OPTICAL ROTATION BY A RECIPROCAL CHIRAL LAYER AT NORMAL INCIDENCE

1. MODEL, CONVENTIONS, CLAIM

Homogeneous isotropic chiral layer, 0 < z < d, between two achiral half-spaces. Light comes from z < 0 along +z. Time factor e^(−iωt), k₀ = ω/c. Scaled magnetic field h = √(μ₀/ε₀) H.

Constitutive relations of the layer:

D = ε₀εE − i(κ/c)H
B = μ₀μH + i(κ/c)E

ε > 0, μ > 0, κ real. For an isotropic medium with D = ε₀εE + ξH and B = μ₀μH + ζE, reciprocity requires ξ = −ζ. The relations above satisfy it.

Define

n = √(εμ), Y = √(ε/μ), so ε = nY and μ = n/Y.

Premise: |κ| < n. Y is the layer's admittance relative to vacuum. The half-spaces have relative admittances Y₁ > 0 (entrance) and Y₂ > 0 (exit).

Transverse vectors: J = ẑ×, so Jx̂ = ŷ, Jŷ = −x̂, J² = −1. The rotation by θ from x̂ towards ŷ is

R(θ) = cos θ + J sin θ.

A positive θ is counterclockwise for an observer who looks along −z. All azimuths, of reflected light too, refer to the fixed axes x̂, ŷ.

Claim. Let E_i and E_r be the incident and reflected fields at z = 0, and E_t the transmitted field at z = d. Then

E_t = t₀ R(α) E_i, E_r = r₀ E_i, α = k₀κd,

where t₀ and r₀ are the scalar coefficients of the same layer with κ = 0. All multiple reflections are included.

Field equations. Start from curl E = iωB and curl H = −iωD. For fields that depend on z alone, the transverse part of curl F is JF′, with ′ = d/dz, and its z part is zero. Hence

JE′ = −k₀κE + ik₀μh
Jh′ = −k₀κh − ik₀εE (1)

The z parts give −κE_z + iμh_z = 0 and −κh_z − iεE_z = 0. Their determinant is κ² − εμ ≠ 0, so E_z = h_z = 0. At each face the transverse E and h are continuous.

2. DERIVATION A: CIRCULAR WAVES AND THE SUM OVER PATHS

Step A1, waves in the layer. Take e_σ = (x̂ + iσŷ)/√2 with σ = ±1. Then Je_σ = −iσe_σ. With the factor e^(iqz), JE′ = σqE, and (1) becomes

(σq + k₀κ)E = ik₀μh
(σq + k₀κ)h = −ik₀εE

so (σq + k₀κ)² = k₀²n².

Sort the solutions by energy flow. For h = +YJE the flow is along +z, for h = −YJE along −z. The first line then gives σq + k₀κ = +σk₀n for the forward wave and −σk₀n for the backward wave:

forward: q = k₀(n − σκ)
backward: q = −k₀(n + σκ) (2)

The two circular indices are n − κ and n + κ, and both waves have the admittance Y. For a fixed transverse vector e_σ, the index on the way back is the other one.

Step A2, one interface. A wave of unit amplitude in medium a meets medium b. Continuity of E and h gives

1 + r_ab = t_ab, Y_a(1 − r_ab) = Y_b t_ab,

r_ab = (Y_a − Y_b)/(Y_a + Y_b), t_ab = 2Y_a/(Y_a + Y_b).

The relation h = ±YJE holds for both σ, so these coefficients are independent of σ and e_σ stays e_σ. Reflection reverses the direction of travel and keeps the transverse vector.

Step A3, one crossing. From (2), a forward and a backward crossing contribute

f_σ = e^(ik₀(n−σκ)d), b_σ = e^(ik₀(n+σκ)d).

With δ = k₀nd their product is

f_σ b_σ = e^(2iδ). (3)

κ has dropped out of the round trip.

Step A4, sum. Let L denote the layer. Each further round trip multiplies the amplitude by ρ = r_L1 r_L2 e^(2iδ). Positive admittances give |ρ| < 1, so the geometric series converges:

t_σ = t_1L t_L2 f_σ (1 + ρ + ρ² + …) = e^(−iσα) t₀

t₀ = t_1L t_L2 e^(iδ)/(1 − ρ) (4)

r_σ = r_1L + t_1L t_L1 r_L2 e^(2iδ)/(1 − ρ) = r₀ (5)

Step A5, linear input. Write x̂ = (e₊ + e₋)/√2. The transmitted field is

t₀(e^(−iα)e₊ + e^(iα)e₋)/√2 = t₀(x̂ cos α + ŷ sin α) = t₀R(α)x̂.

The reflected field is r₀x̂. Since R(θ)e_σ = e^(−iσθ)e_σ, the same holds for every input vector. This is the claim.

3. DERIVATION B: A FRAME THAT TURNS WITH DEPTH

Step B1, remove κ. Multiply (1) by −J:

E′ = k₀κJE − ik₀μJh
h′ = k₀κJh + ik₀εJE (6)

Set E(z) = R(k₀κz)e(z) and h(z) = R(k₀κz)g(z). Because R′ = k₀κJR and J commutes with R, the κ terms cancel:

e′ = −ik₀μJg, g′ = ik₀εJe. (7)

These are the equations of an achiral layer with the same ε and μ.

Step B2, boundary conditions. At z = 0 the frame is unturned: e = E, g = h. At z = d the exit half-space carries an outgoing wave alone, h = Y₂JE. Inserting E = R(α)e and h = R(α)g and cancelling R(α) leaves g(d) = Y₂Je(d). The problem for e and g is therefore that of the achiral layer in full.

Step B3, solve it. For an incident field along a fixed vector a, put e = v(z)a and g = u(z)Ja. Then (7) reads

v′ = ik₀μu, u′ = ik₀εv,

with the solution

v(0) = v(d) cos δ − i(u(d)/Y) sin δ
u(0) = u(d) cos δ − iYv(d) sin δ.

Insert v(0) = 1 + r₀, u(0) = Y₁(1 − r₀), v(d) = t₀, u(d) = Y₂t₀. The combinations Y₁v(0) ± u(0) give

t₀ = 2Y₁/N (8)
r₀ = [(Y₁ − Y₂) cos δ + i(Y − Y₁Y₂/Y) sin δ]/N (9)
N = (Y₁ + Y₂) cos δ − i(Y + Y₁Y₂/Y) sin δ.

The real and imaginary parts of N cannot vanish together, so the solution exists and is unique. Neither coefficient depends on a.

Step B4, turn back. E_t = R(α)e(d) = t₀R(α)E_i. At z = 0 no turn is needed, so E_r = r₀E_i. This is the claim again.

Agreement. Multiply numerator and denominator of (4) by (Y + Y₁)(Y + Y₂)e^(−iδ). The numerator becomes 4Y₁Y and the denominator 2YN, which is (8). The same step turns (5) into (9).

Return pass. The frame angle k₀κz depends on position, not on the direction of travel. Light that crosses from z = d to z = 0 is therefore turned by R(−α) in the fixed axes. A crossing and its return give R(−α)R(α) = 1, which is why the wave reflected at the rear face comes out unrotated.

4. WHAT EACH ROUTE ASSUMES

Both routes:
- Monochromatic plane wave at normal incidence; plane, parallel faces.
- Linear, local, isotropic, reciprocal layer with real κ, positive ε and μ, and |κ| < n.
- Achiral half-spaces with positive admittances; no light enters from the exit side.
- Coherent addition of all fields.

Route A in addition:
- ε, μ and κ constant in the layer, so that each circular wave is a pure exponential.
- Superposition of paths and a convergent series, |ρ| < 1.
- One admittance for both circular waves. It follows from the constitutive relations and keeps r_ab and t_ab free of σ.

Route B in addition:
- A frame angle θ(z) that is continuous, with θ′ = k₀κ and θ(0) = 0.
- No sorting of waves inside the layer and no series.
- Constant κ enters through θ = k₀κz alone. If ε, μ and κ vary piecewise continuously with z under the same premises, step B1 still removes κ. The rotation is then α = k₀∫κ dz over the layer, and t₀ and r₀ are those of the achiral profile.

5. MODEL PLATE

Chiral dielectric plate in vacuum, Y₁ = Y₂ = 1, at a wavelength of 589 nm, with thickness 2 mm. Assumed parameters: n = 1.6, κ = 3 × 10⁻⁶, μ = 1, so Y = n. The results are the model's.

Circular indices: 1.599997 and 1.600003.
Rotation per length: k₀κ = 1.83° per mm.
Rotation in transmission: α = k₀κd = 3.67°.
Transmittance |t₀|² = 0.966; reflectance |r₀|² = 0.0339.
Rotation in reflection: 0°.

The part transmitted along x̂ falls to zero and the part along ŷ takes its place, while their sum keeps the fringes of the achiral plate. Plotted are |t₀|², |t₀|² cos² α and |t₀|² sin² α against thickness for input along x̂, with the wavelength fixed at 589 nm, n = 1.6 and μ = 1. For this plot alone κ is raised to an assumed 0.1, so that a quarter turn fits within a few fringes.

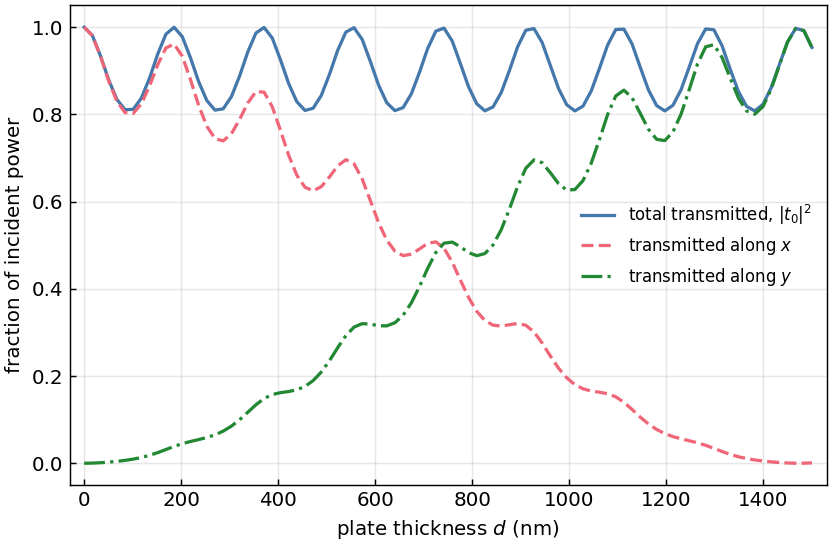

Check by route A: for input along x̂, summing the paths for σ = +1 and σ = −1 separately gives E_y/E_x = i(t₊ − t₋)/(t₊ + t₋) = 0.064093 in transmission. The claim gives tan α = 0.064093.